\section*{Minimum conductivity and Fano factor of a wide ballistic graphene strip}

An undoped graphene strip of length $L$ and width $W$ between heavily doped contacts conducts through evanescent waves. We derive the transmission probability of each transverse mode and show that for $W\gg L$ the sheet conductivity is $4e^2/(\pi h)$ and the shot-noise Fano factor is $1/3$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Electrons are non-interacting and phase coherent, and there is no disorder. Spin and valley supply four independent copies of the problem, taken to have the same transmission probabilities. Each copy has a two-component wave function $\psi=(u,w)^{\mathsf T}$ and the massless Dirac Hamiltonian
\begin{equation}
H=-i\hbar v\,(\sigma_z\partial_x+\sigma_y\partial_y)+U(x).
\label{eq:H}
\end{equation}
Here $v$ is the Fermi velocity and $\sigma_y,\sigma_z$ are Pauli matrices. The spinor basis is chosen so that the velocity along the strip, $v\sigma_z$, is diagonal.

\item The Fermi energy is $E=0$. The channel $0<x<L$ is neutral, with $U=0$. The contacts $x<0$ and $x>L$ are graphene of the same width with $U=-U_0$, where $U_0>0$, and have the Fermi wave number $K=U_0/(\hbar v)$. Heavy doping means the limit $K\to\infty$ within this model.

\item The edges lie at $y=0$ and $y=W$, where we impose
\begin{equation}
w(x,0)=0,\qquad u(x,W)=0.
\label{eq:edge}
\end{equation}
The transverse probability current $v\,\psi^\dagger\sigma_y\psi=2v\,\mathrm{Im}(u^*w)$ then vanishes on both edges.

\item The contacts are fed by ideal reservoirs at zero temperature, and the bias $V$ tends to zero before any other limit is taken.
\end{enumerate}

Under premises 1 and 4 the Landauer--B\"uttiker formulas give the conductance $G=I/V$ and the Fano factor $F$ in terms of the transmission eigenvalues $T_n$ of one copy at the Fermi energy:
\begin{equation}
G=\frac{4e^2}{h}\sum_n T_n,\qquad
F\equiv\frac{S}{2e|I|}=\frac{\sum_n T_n(1-T_n)}{\sum_n T_n}.
\label{eq:LB}
\end{equation}
Here $e>0$ is the elementary charge, $I$ is the mean current, and $S$ is the one-sided spectral density of the current noise at zero frequency. We define the sheet conductivity as $\sigma_{\mathrm s}=GL/W$.

\subsection*{Step 1: transverse modes}

In a region of constant $U$, put $k=(E-U)/(\hbar v)$. With the Hamiltonian \eqref{eq:H}, the equation $H\psi=E\psi$ reads
\begin{equation}
-i\partial_xu-\partial_yw=ku,\qquad
\partial_yu+i\partial_xw=kw.
\label{eq:dirac}
\end{equation}
The ansatz $u=a(x)\cos qy$, $w=b(x)\sin qy$ satisfies the first edge condition in \eqref{eq:edge}. The second requires $\cos qW=0$, so that
\begin{equation}
q_n=\Bigl(n+\frac12\Bigr)\frac{\pi}{W},\qquad n=0,1,2,\dots
\label{eq:qn}
\end{equation}
The functions $\cos q_ny$ form a complete orthogonal set on $0<y<W$, and so do the functions $\sin q_ny$. Neither set depends on $k$, so the potential steps do not mix different $n$. The transmission eigenvalues are therefore the transmission probabilities of the individual modes.

Dropping the index $n$ and inserting the ansatz into \eqref{eq:dirac} gives
\begin{equation}
\frac{d}{dx}\begin{pmatrix}a\\ b\end{pmatrix}
=iM\begin{pmatrix}a\\ b\end{pmatrix},\qquad
M=\begin{pmatrix}k&q\\ -q&-k\end{pmatrix},\qquad
M^2=(k^2-q^2)\,\mathbf 1.
\label{eq:M}
\end{equation}
This equation is of first order and its coefficients are bounded at finite $K$, so $a$ and $b$ are continuous at $x=0$ and $x=L$. The probability current of the mode along the strip is
\begin{equation}
J=v\int_0^W\bigl(|u|^2-|w|^2\bigr)\,dy=\frac{vW}{2}\bigl(|a|^2-|b|^2\bigr).
\label{eq:J}
\end{equation}

\subsection*{Step 2: waves in the contacts}

In the contacts $k=K$. For $q>K$ the eigenvalues of $M$ are imaginary, no wave arrives from the reservoir, and the mode drops out of \eqref{eq:LB}. For $q<K$ define the angle $\theta$ between $0$ and $\pi/2$ by $\sin\theta=q/K$, and put $\eta=\tan(\theta/2)$. The eigenvalues of $M$ are $\pm K\cos\theta$, with eigenvectors
\begin{equation}
\chi_+=\begin{pmatrix}1\\ -\eta\end{pmatrix},\qquad
\chi_-=\begin{pmatrix}-\eta\\ 1\end{pmatrix}.
\label{eq:chi}
\end{equation}
By \eqref{eq:J} these carry the currents $\pm(vW/2)(1-\eta^2)$. Since $\eta<1$, the wave $\chi_+$ moves to the right and $\chi_-$ moves to the left.

A wave incident from the left has the amplitude $\chi_++r\chi_-$ at $x=0$ and $t\chi_+$ at $x=L$. The incident and transmitted waves carry the same current per unit squared amplitude, so $T=|t|^2$.

\subsection*{Step 3: transmission through the neutral channel}

In the channel $k=0$ and $(iM)^2=q^2\mathbf 1$, so every mode is a combination of the real exponentials $e^{\pm qx}$. Summing the even and odd terms of the exponential series separately gives the matrix that carries $(a,b)^{\mathsf T}$ from $x=L$ back to $x=0$:
\begin{equation}
e^{-iML}=\begin{pmatrix}c&-is\\ is&c\end{pmatrix},\qquad
c=\cosh qL,\quad s=\sinh qL.
\label{eq:P}
\end{equation}
Continuity requires $t\,e^{-iML}\chi_+=\chi_++r\chi_-$, or in components
\begin{equation}
t\,(c+i\eta s)=1-\eta r,\qquad
t\,(is-\eta c)=r-\eta.
\label{eq:match}
\end{equation}
Adding $\eta$ times the second equation to the first eliminates $r$ and leaves $t\,[c(1-\eta^2)+2i\eta s]=1-\eta^2$. We use $2\eta/(1-\eta^2)=\tan\theta$ to find $t$, and then obtain $r$ from the second equation:
\begin{equation}
t=\frac{1}{c+is\tan\theta},\qquad r=\frac{is}{\cos\theta}\,t.
\label{eq:tr}
\end{equation}
Because $c^2=1+s^2$, we have $|t|^{-2}=1+s^2/\cos^2\theta$. It follows that $|t|^2+|r|^2=1$ and that
\begin{equation}
T_n=\frac{1-q_n^2/K^2}{\cosh^2 q_nL-q_n^2/K^2},\qquad q_n<K.
\label{eq:TK}
\end{equation}
For heavily doped contacts, $K\to\infty$, this becomes
\begin{equation}
T_n=\frac{1}{\cosh^2 q_nL}.
\label{eq:T}
\end{equation}
At any $K$ the value \eqref{eq:TK} is bounded above by \eqref{eq:T}, whose sum over $n$ converges. By dominated convergence the limit may be taken term by term in \eqref{eq:LB}.

\subsection*{Step 4: the wide strip}

Write $z=qL$, $f(z)=1/\cosh^2z$ and $\rho=W/L$. By \eqref{eq:qn} the points $z_n=q_nL$ are the midpoints of intervals of length $\Delta=\pi/\rho$ that cover the positive axis. Both $f$ and $f^2$ are decreasing and integrable there, so their sums multiplied by $\Delta$ tend to their integrals as $\rho\to\infty$. The substitution $\xi=\tanh z$ gives $d\xi=f\,dz$ and $1-f=\xi^2$, and hence
\begin{align}
\Delta\sum_nT_n&\to\int_0^\infty f\,dz=\int_0^1d\xi=1,
\label{eq:int1}\\
\Delta\sum_nT_n(1-T_n)&\to\int_0^\infty f(1-f)\,dz=\int_0^1\xi^2\,d\xi=\frac13.
\label{eq:int2}
\end{align}
Inserting these limits into \eqref{eq:LB}, with $1/\Delta=W/(\pi L)$, gives the result
\begin{equation}
\boxed{\;\sigma_{\mathrm s}\to\sigma_{\min}=\frac{4e^2}{\pi h},\qquad F\to\frac13\;}
\label{eq:result}
\end{equation}
It holds under premises 1--4, with $K\to\infty$ followed by $W/L\to\infty$.

The conductance is proportional to $W/L$ although the channel contains no scatterers. The reason is visible in \eqref{eq:T}: transmission falls exponentially once $q$ exceeds $1/L$, and the number of modes below that value is about $W/(\pi L)$. The velocity $v$ does not appear in \eqref{eq:T} and so does not appear in \eqref{eq:result}.

\subsection*{Step 5: neutrality is a minimum}

Now shift the channel potential so that $k\neq0$ there, keeping $K\to\infty$. Then $\eta=0$, and the matching condition says that $1/t$ is the upper left element of $e^{-iML}$. With $p^2=k^2-q^2$, equation \eqref{eq:M} gives $e^{-iML}=\mathbf 1\cos pL-iM\sin(pL)/p$. Therefore $1/t=\cos pL-ik\sin(pL)/p$, and
\begin{equation}
T(k)=\left[1+q^2\left(\frac{\sin pL}{p}\right)^2\right]^{-1}.
\label{eq:Tk}
\end{equation}
At $k=0$ the ratio $\sin(pL)/p$ equals $\sinh(qL)/q$, which reproduces \eqref{eq:T}. For $0<|k|<q$ we have $p=i\lambda$ with $0<\lambda<q$, and the ratio is $\sinh(\lambda L)/\lambda$. This is smaller than $\sinh(qL)/q$ because $\sinh z/z$ increases with $z$. For $|k|\ge q$ the number $p$ is real, and $|\sin(pL)/p|\le L<\sinh(qL)/q$.

Every mode thus transmits better at $k\ne0$ than at $k=0$. At any aspect ratio, the conductance as a function of the channel potential has its minimum at neutrality.

\subsection*{Step 6: corrections at finite width}

We return to $k=0$ and \eqref{eq:T}. For a smooth, even, rapidly decaying function $g$ with Fourier transform $\hat g(\omega)=\int_{-\infty}^{\infty}g(z)e^{i\omega z}\,dz$, the Poisson summation formula gives
\begin{equation}
\sum_{n=0}^\infty g(z_n)=\frac{1}{2\Delta}\sum_{m=-\infty}^{\infty}(-1)^m\,\hat g(2m\rho).
\label{eq:poisson}
\end{equation}
To find $\hat f$, integrate $f(z)e^{i\omega z}$ around the strip $0\le\mathrm{Im}\,z\le\pi$. Since $f(z+i\pi)=f(z)$, the two horizontal sides contribute $(1-e^{-\pi\omega})\hat f(\omega)$. The strip contains one double pole, at $z=i\pi/2$, where $f$ behaves as $-(z-i\pi/2)^{-2}$ and the integrand has the residue $-i\omega e^{-\pi\omega/2}$. The residue theorem then yields
\begin{equation}
\hat f(\omega)=\frac{\pi\omega}{\sinh(\pi\omega/2)},\qquad \hat f(0)=2.
\label{eq:fhat}
\end{equation}
Differentiating $f$ twice gives $f''=4f-6f^2$, so $f(1-f)=f/3+f''/6$. The transform of $f(1-f)$ is consequently $(1-\omega^2/2)\hat f/3$. With the abbreviation $A_m=\pi m\rho/\sinh(\pi m\rho)$, equation \eqref{eq:poisson} becomes
\begin{align}
\sum_nT_n&=\frac{\rho}{\pi}\Bigl[1+2\sum_{m=1}^\infty(-1)^mA_m\Bigr],
\label{eq:sum1}\\
\sum_nT_n(1-T_n)&=\frac{\rho}{3\pi}\Bigl[1+2\sum_{m=1}^\infty(-1)^m(1-2m^2\rho^2)A_m\Bigr].
\label{eq:sum2}
\end{align}
For large $\rho$ the terms with $m=1$ give the leading corrections, with $A_1\simeq2\pi\rho\,e^{-\pi\rho}$:
\begin{equation}
\frac{\sigma_{\mathrm s}}{\sigma_{\min}}\simeq1-4\pi\rho\,e^{-\pi\rho},\qquad
F\simeq\frac13\bigl(1+8\pi\rho^{3}\,e^{-\pi\rho}\bigr).
\label{eq:corr}
\end{equation}
For the edges \eqref{eq:edge}, both limits in \eqref{eq:result} are approached exponentially in $W/L$, the conductivity from below and the Fano factor from above.

The aspect ratio $\rho$ is varied in the figure, which compares $\sigma_{\mathrm s}/\sigma_{\min}$ and $3F$ from the full mode sums at $k=0$ and $K\to\infty$ with the approximations \eqref{eq:corr}. In a narrow strip even the lowest mode is weakly transmitted, so the conductivity is small and $F$ is close to $1$. The approximations follow the sums closely for $\rho\gtrsim2$, and the Fano factor settles later than the conductivity because its relative correction is larger by the factor $2\rho^2$.

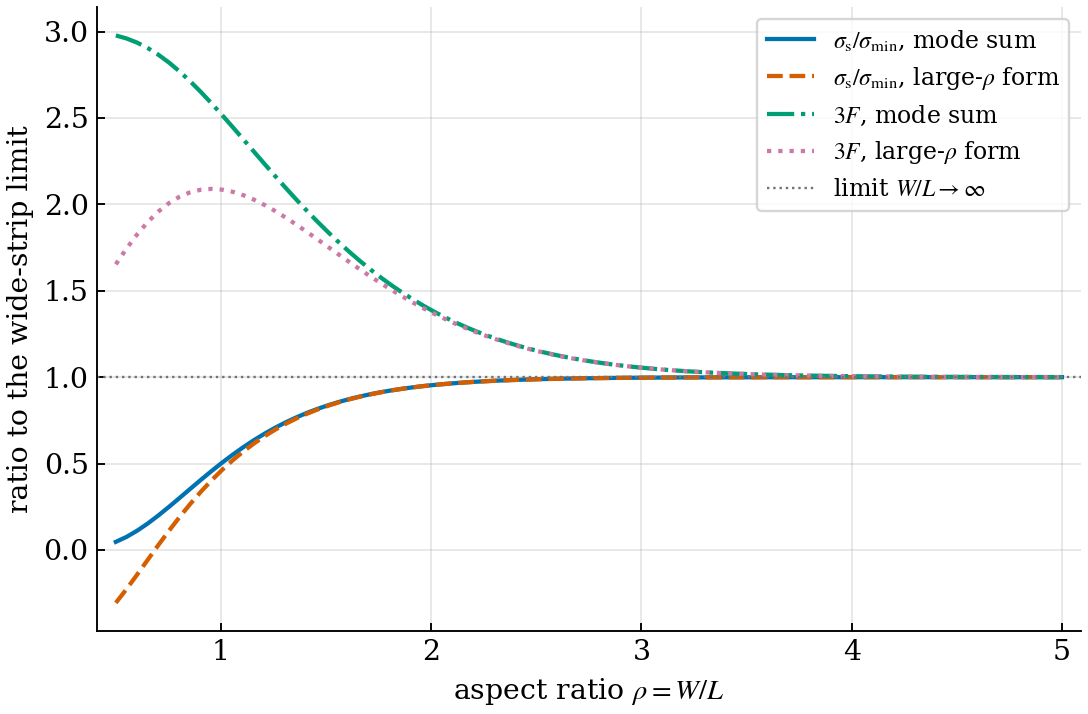

\subsection*{Numerical illustration: a 100 nm channel on hexagonal boron nitride}

Consider a model channel of length $L=100$~nm on hexagonal boron nitride. The substrate is assumed to add neither a mass term nor disorder to \eqref{eq:H}. We also assume a width $W=500$~nm, a velocity $v=10^{6}$~m/s and a contact potential $U_0=0.2$~eV, so the values below belong to this model.

These parameters give $\rho=5.0$ and $KL=30.4$, and each contact carries 48 propagating modes per copy. The five lowest modes have the following transmission probabilities.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $q_nL$ & $T_n$, $K\to\infty$, Eq.~\eqref{eq:T} & $T_n$, finite $K$, Eq.~\eqref{eq:TK}\\
\hline
0 & 0.314 & 0.90745 & 0.90744\\
1 & 0.942 & 0.45778 & 0.45754\\
2 & 1.571 & 0.15883 & 0.15847\\
3 & 2.199 & 0.04801 & 0.04777\\
4 & 2.827 & 0.01390 & 0.01379\\
\hline
\end{tabular}
\end{center}

At finite $K$ the three lowest modes carry 95.8\,\% of the current. Summing over all modes in \eqref{eq:LB} gives the sheet conductivity and the Fano factor.

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $\sigma_{\mathrm s}$ in units of $e^2/h$ & $F$\\
\hline
$K\to\infty$, $W/L\to\infty$ & 1.27324 & 0.33333\\
$K\to\infty$, $W/L=5.0$ & 1.27323 & 0.33349\\
$KL=30.4$, $W/L=5.0$ & 1.27239 & 0.33329\\
\hline
\end{tabular}
\end{center}

The model device, described by the last row, has the conductance $G=0.2465$~mS and the two-terminal resistance $1/G=4.057$~k$\Omega$. Its sheet conductivity is $0.04929$~mS, compared with $\sigma_{\min}=0.04933$~mS. Both its conductivity and its Fano factor lie within one part in a thousand of the limits \eqref{eq:result}.